# Appendix: Space-charge spreading of an unneutralised deposition beam

A steady round beam of positive ions, each of charge $q$ and mass $m$, carries the current $I$ along $z$. It enters a field-free drift space at $z=0$ with radius $r_0$. SI units are used throughout, and the slope $dr/dz$ is written $r'$. The premises are:

1. At $z=0$ the current density is uniform over the cross-section and all ions move parallel to the axis.
2. All ions keep the same axial velocity $v\ll c$.
3. The radial field at each $z$ is that of a long cylinder with the local beam radius $a(z)$.
4. No electrons or negative ions are present in the beam, and the ions do not collide with gas.

The problems lead to the spreading law

$$z=\frac{r_0}{\sqrt{2\kappa}}\int_1^{r/r_0}\frac{du}{\sqrt{\ln u}},\qquad \kappa=\frac{qI}{2\pi\varepsilon_0 m v^3},$$

in which $r$ is the radius of the beam edge at $z$, and then apply it to a silicon beam for epitaxy.

## Problem 1. The force on an ion

Find the radial electric force on an ion at radius $r\le a$ in a uniform beam of radius $a$. Compare the magnetic force of the beam's own current with it.

**Solution.** The current is charge density times velocity times area, so the charge density is $\rho=I/(\pi a^2v)$. A coaxial cylinder of radius $r$ and unit length encloses the charge $\pi r^2\rho=Ir^2/(va^2)$. Gauss's law equates $2\pi r E_r$ to this charge divided by $\varepsilon_0$:

$$E_r=\frac{I\,r}{2\pi\varepsilon_0 v\,a^2},\qquad F_r=qE_r=\frac{qI\,r}{2\pi\varepsilon_0 v\,a^2}.$$

The force points outward and grows linearly with $r$. At the edge it equals $qI/(2\pi\varepsilon_0va)$.

Ampère's law gives the azimuthal magnetic field $B=\mu_0Ir/(2\pi a^2)$. Its force on an ion moving with the beam is $qvB$ and points inward. The ratio of the two magnitudes is

$$\frac{qvB}{qE_r}=\mu_0\varepsilon_0v^2=\frac{v^2}{c^2}.$$

Since $v\ll c$ by premise 2, the electric force alone is kept below.

## Problem 2. The trajectory equation

Derive the equation for the beam edge $a(z)$. Show that a beam that starts uniform stays uniform, so that the force of Problem 1 can be used at every $z$.

**Solution.** With constant axial velocity, $d/dt=v\,d/dz$. Newton's law $m\,d^2r/dt^2=F_r$ becomes

$$r''=\frac{F_r}{mv^2}=\kappa\,\frac{r}{a^2},\qquad \kappa=\frac{qI}{2\pi\varepsilon_0mv^3}.$$

The number $\kappa$ is dimensionless. For the edge ion $r=a$, and therefore

$$a''=\frac{\kappa}{a},\qquad a(0)=r_0,\quad a'(0)=0.$$

Now take an ion that starts at $\lambda r_0$ with $0\le\lambda\le1$. The trial path $r=\lambda a(z)$ has $r''=\lambda a''=\lambda\kappa/a$. The right-hand side of its equation is $\kappa\lambda a/a^2=\lambda\kappa/a$, which is the same. The path also has the required starting radius and zero starting slope. Hence every ion keeps its fractional radius $\lambda$, and no two paths cross.

The ions between $\lambda$ and $\lambda+d\lambda$ carry the current $2I\lambda\,d\lambda$. At $z$ they fill the area $2\pi a^2\lambda\,d\lambda$. Their current density is $I/(\pi a^2)$ for every $\lambda$, so the assumption of a uniform beam reproduces itself at every $z$.

## Problem 3. The spreading law

Integrate the edge equation to obtain $z$ as a function of the edge radius, now written $r$.

**Solution.** Multiply $r''=\kappa/r$ by $2r'$. The left side becomes $d(r'^2)/dz$ and the right side $2\kappa\,d(\ln r)/dz$. Integration from the entrance, where $r=r_0$ and $r'=0$, gives

$$r'^2=2\kappa\ln\frac{r}{r_0}.$$

Because $r''=\kappa/r$ is positive, the slope rises from zero and is positive for $z>0$. The positive root applies:

$$\frac{dr}{dz}=\sqrt{2\kappa\ln\frac{r}{r_0}}.$$

Separating the variables and setting $u=r/r_0$ yields

$$z=\frac{r_0}{\sqrt{2\kappa}}\,G(R),\qquad G(R)=\int_1^{R}\frac{du}{\sqrt{\ln u}},\qquad R=\frac{r}{r_0}.$$

Near the lower limit $\ln u$ behaves as $u-1$. The integrand then diverges as $(u-1)^{-1/2}$, which is integrable, so $z$ is finite.

All such beams follow one curve when $R$ is plotted against the scaled distance $\zeta=\sqrt{2\kappa}\,z/r_0$, since the law reads $\zeta=G(R)$.

## Problem 4. A form without the singularity, and the first stage of spreading

Rewrite $G(R)$ with a regular integrand. Find $R$ for small $\zeta$ through order $\zeta^4$.

**Solution.** Put $u=e^{t^2}$ with $t\ge0$. Then $\sqrt{\ln u}=t$ and $du=2t\,e^{t^2}dt$, so

$$G(R)=2f(\sigma),\qquad f(\sigma)=\int_0^\sigma e^{t^2}dt,\qquad \sigma=\sqrt{\ln R}.$$

Expanding the exponential and integrating term by term gives a series that converges for every $\sigma$:

$$f(\sigma)=\sum_{n=0}^{\infty}\frac{\sigma^{2n+1}}{n!\,(2n+1)}=\sigma\;{}_1F_1\!\left(\tfrac12;\tfrac32;\sigma^2\right).$$

Here ${}_1F_1$ is the confluent hypergeometric function. For doubling of the radius, $G(2)=2.145$.

For small $\zeta$, the edge equation in scaled form is $d^2R/d\zeta^2=1/(2R)$, with $R=1$ and $dR/d\zeta=0$ at $\zeta=0$. These conditions make $R$ even in $\zeta$. Insert $R=1+b\zeta^2+d\zeta^4+\dots$:

$$2b+12d\,\zeta^2+\dots=\tfrac12\left(1-b\,\zeta^2+\dots\right).$$

Equal powers give $b=1/4$ and $d=-b/24=-1/96$. Therefore

$$R=1+\frac{\zeta^2}{4}-\frac{\zeta^4}{96}+O(\zeta^6),\qquad r=r_0+\frac{\kappa z^2}{2r_0}-\dots$$

The first correction is the parabola for a constant edge force. It overestimates the radius at every $z>0$, because $r>r_0$ makes the true $r''=\kappa/r$ smaller than $\kappa/r_0$.

## Problem 5. Energy bookkeeping

Let the beam run inside a coaxial grounded tube of radius $b>a$. Using the long-cylinder potential with $v$ held fixed in the charge density, find how much the axial kinetic energy changes while the beam expands from $r_0$ to $Rr_0$. Also interpret $\kappa$ as an energy ratio.

**Solution.** Outside the beam the field is $I/(2\pi\varepsilon_0vr)$. Inside, it is the field of Problem 1. Integrating inward from the tube to the fractional radius $\lambda$ gives

$$\phi(\lambda a)=\frac{I}{2\pi\varepsilon_0v}\left[\ln\frac ba+\frac{1-\lambda^2}{2}\right].$$

The potential difference between axis and edge is $\Delta\phi=I/(4\pi\varepsilon_0v)$, so

$$\frac{q\,\Delta\phi}{\tfrac12mv^2}=\frac{qI}{2\pi\varepsilon_0mv^3}=\kappa.$$

Thus $\kappa$ is the potential energy difference between axis and edge in units of the axial kinetic energy.

An ion keeps its $\lambda$. As $a$ grows from $r_0$ to $Rr_0$, its potential energy falls by

$$\frac{qI}{2\pi\varepsilon_0v}\ln R=\kappa mv^2\ln R,$$

whatever its $\lambda$. Its slope is $\lambda$ times the edge slope, so its transverse kinetic energy is

$$\tfrac12mv^2\lambda^2\,(2\kappa\ln R)=\lambda^2\kappa mv^2\ln R.$$

Conservation of energy leaves the difference for the axial motion. Relative to $\tfrac12mv^2$, this is

$$\delta(\lambda)=2\kappa(1-\lambda^2)\ln R.$$

At the edge $\delta=0$: the energy released there equals the transverse energy. The largest value, $2\kappa\ln R$, belongs to the axis. It measures the departure from premise 2 to first order in $\kappa$.

## Problem 6. Current limit and best entrance radius

(a) Express $\kappa$ through the voltage $V$ defined by $qV=\tfrac12mv^2$. Find the current for which the radius grows by a chosen factor $R$ over a distance $z$.

(b) For fixed $\kappa$ and $z$, find the entrance radius that gives the smallest spot on a target at $z$.

**Solution.** (a) Substituting $v=\sqrt{2qV/m}$ gives

$$\kappa=\frac{I}{4\pi\varepsilon_0V^{3/2}}\sqrt{\frac{m}{2q}}.$$

The spreading law requires $\kappa=r_0^2G(R)^2/(2z^2)$. Solving the definition of $\kappa$ for the current gives

$$I=\frac{\pi\varepsilon_0mv^3}{q}\left(\frac{r_0\,G(R)}{z}\right)^2.$$

At fixed geometry and growth factor, the current scales as $V^{3/2}$.

(b) The law gives $r_0=\sqrt{2\kappa}\,z/G(R)$. The target radius is therefore

$$r=Rr_0=\sqrt{2\kappa}\,z\,\frac{e^{\sigma^2}}{2f(\sigma)}=\frac{\sqrt{2\kappa}\,z}{2w(\sigma)},\qquad w(\sigma)=e^{-\sigma^2}f(\sigma).$$

The smallest spot belongs to the maximum of $w$. Differentiation gives $w'=1-2\sigma w$ and $w''=-2w-2\sigma w'$. At a stationary point $w''=-2w<0$, so each stationary point is a maximum, and there can be at most one.

One does exist. Without it $w'$ would stay positive, as it is at $\sigma=0$, and then $w<1/(2\sigma)$ would force an increasing positive function to tend to zero.

At the maximum $2w=1/\sigma_*$, where $\sigma_*$ solves $2\sigma_*w(\sigma_*)=1$. The numerical root is $\sigma_*=0.9241$. Hence

$$r_{\min}=\sigma_*\sqrt{2\kappa}\,z,\qquad r_{0,*}=r_{\min}\,e^{-\sigma_*^2}.$$

The corresponding growth factor is $e^{\sigma_*^2}=2.349$. The edge slope at the target is $r'=\sqrt{2\kappa}\,\sigma_*=r_{\min}/z$. The tangent to the edge at the target therefore meets the axis in the entrance plane. A smaller aperture than $r_{0,*}$ enlarges the spot, since the stronger edge field outweighs the smaller starting radius.

## Problem 7. A 50 eV Si⁺ beam for silicon epitaxy

Singly charged silicon ions of mass 27.98 amu enter the drift space with an axial kinetic energy of 50 eV. The beam current is 10⁻⁶ A, the entrance radius 5 mm and the distance to the substrate 100 mm. The premises listed at the start apply. Find:

(a) $\kappa$ and the distance at which the radius has doubled;

(b) the spot radius on the substrate and the time for an arriving dose of 10¹⁵ ions/cm²;

(c) the effect of changing the aperture;

(d) the current, or else the energy, at which the growth factor is 1.1.

**Solution.** (a) The velocity is $v=\sqrt{2E/m}=$ 1.86 × 10⁴ m/s, where $E$ is the axial kinetic energy. The definition of $\kappa$ then gives $\kappa=$ 0.00968 and $\sqrt{2\kappa}=$ 0.139. The radius doubles at

$$z_2=\frac{r_0}{\sqrt{2\kappa}}\,G(2)=77.1\ \text{mm}.$$

This is shorter than the distance to the substrate. The magnetic force is a fraction $v^2/c^2=$ 3.84 × 10⁻⁹ of the electric one.

(b) The scaled distance is $\zeta=\sqrt{2\kappa}\,z/r_0=$ 2.78. Solving $2f(\sigma)=\zeta$ gives $\sigma=$ 0.9731, so

$$R=e^{\sigma^2}=2.58,\qquad r=Rr_0=12.89\ \text{mm}.$$

Since the beam stays uniform, the arriving flux is $I/(q\pi r^2)=$ 1.20 × 10¹² ions/(cm² s). The dose takes 836 s. At the entrance plane the same dose would take 126 s; the times differ by the factor $R^2=$ 6.64.

The edge slope at the substrate is $\sqrt{2\kappa}\,\sigma=$ 0.135. By Problem 5, the axial kinetic energy on the axis changes by the fraction $2\kappa\ln R=$ 0.0183 in a grounded coaxial tube.

(c) Solving $2f(\sigma)=\sqrt{2\kappa}\,z/r_0$ again for other apertures at the same current gives the table. The third row is the optimum of Problem 6.

| Entrance radius (mm) | Growth factor $R$ | Spot radius (mm) | Edge slope at substrate |
|---|---|---|---|
| 2.5 | 5.85 | 14.62 | 0.185 |
| 5 | 2.58 | 12.89 | 0.135 |
| 5.47 | 2.35 | 12.86 | 0.129 |
| 10 | 1.45 | 14.52 | 0.0849 |

The spot cannot be made smaller than 12.86 mm by the choice of aperture alone, if the beam enters parallel.

The spot radius passes through a flat minimum as the entrance radius grows, and at the lower current this minimum is deeper and lies at a smaller aperture. The curves show the spot radius at a distance of 100 mm for 50 eV Si⁺ ions at currents of 10⁻⁶ A and 2.50 × 10⁻⁷ A, with the vertical line marking $r_{0,*}$ for the higher current. For wide apertures both curves approach the straight line $r=r_0$ of a beam without space charge.

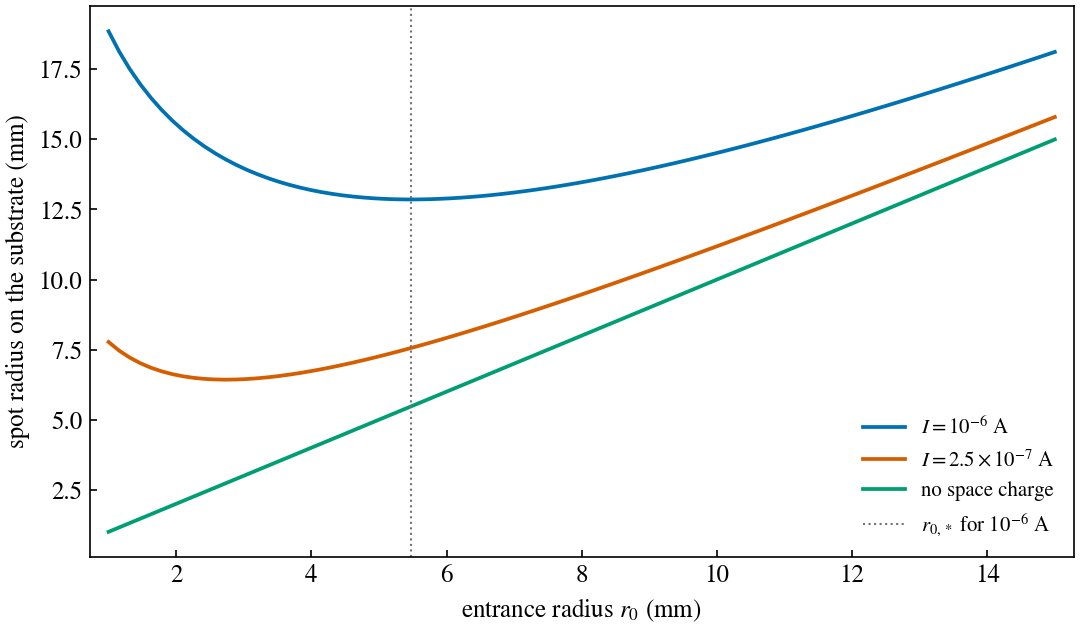

(d) For $R=$ 1.1 the integral is $G=$ 0.6376. With the original entrance radius, Problem 6(a) gives

$$I=\frac{\pi\varepsilon_0mv^3}{q}\left(\frac{r_0G}{z}\right)^2=5.25 × 10⁻⁸\ \text{A}.$$

If the original current is kept instead, the $V^{3/2}$ scaling requires the axial energy to rise to 357 eV. Both choices give the same value $\kappa=$ 5.08 × 10⁻⁴, and therefore the same beam envelope.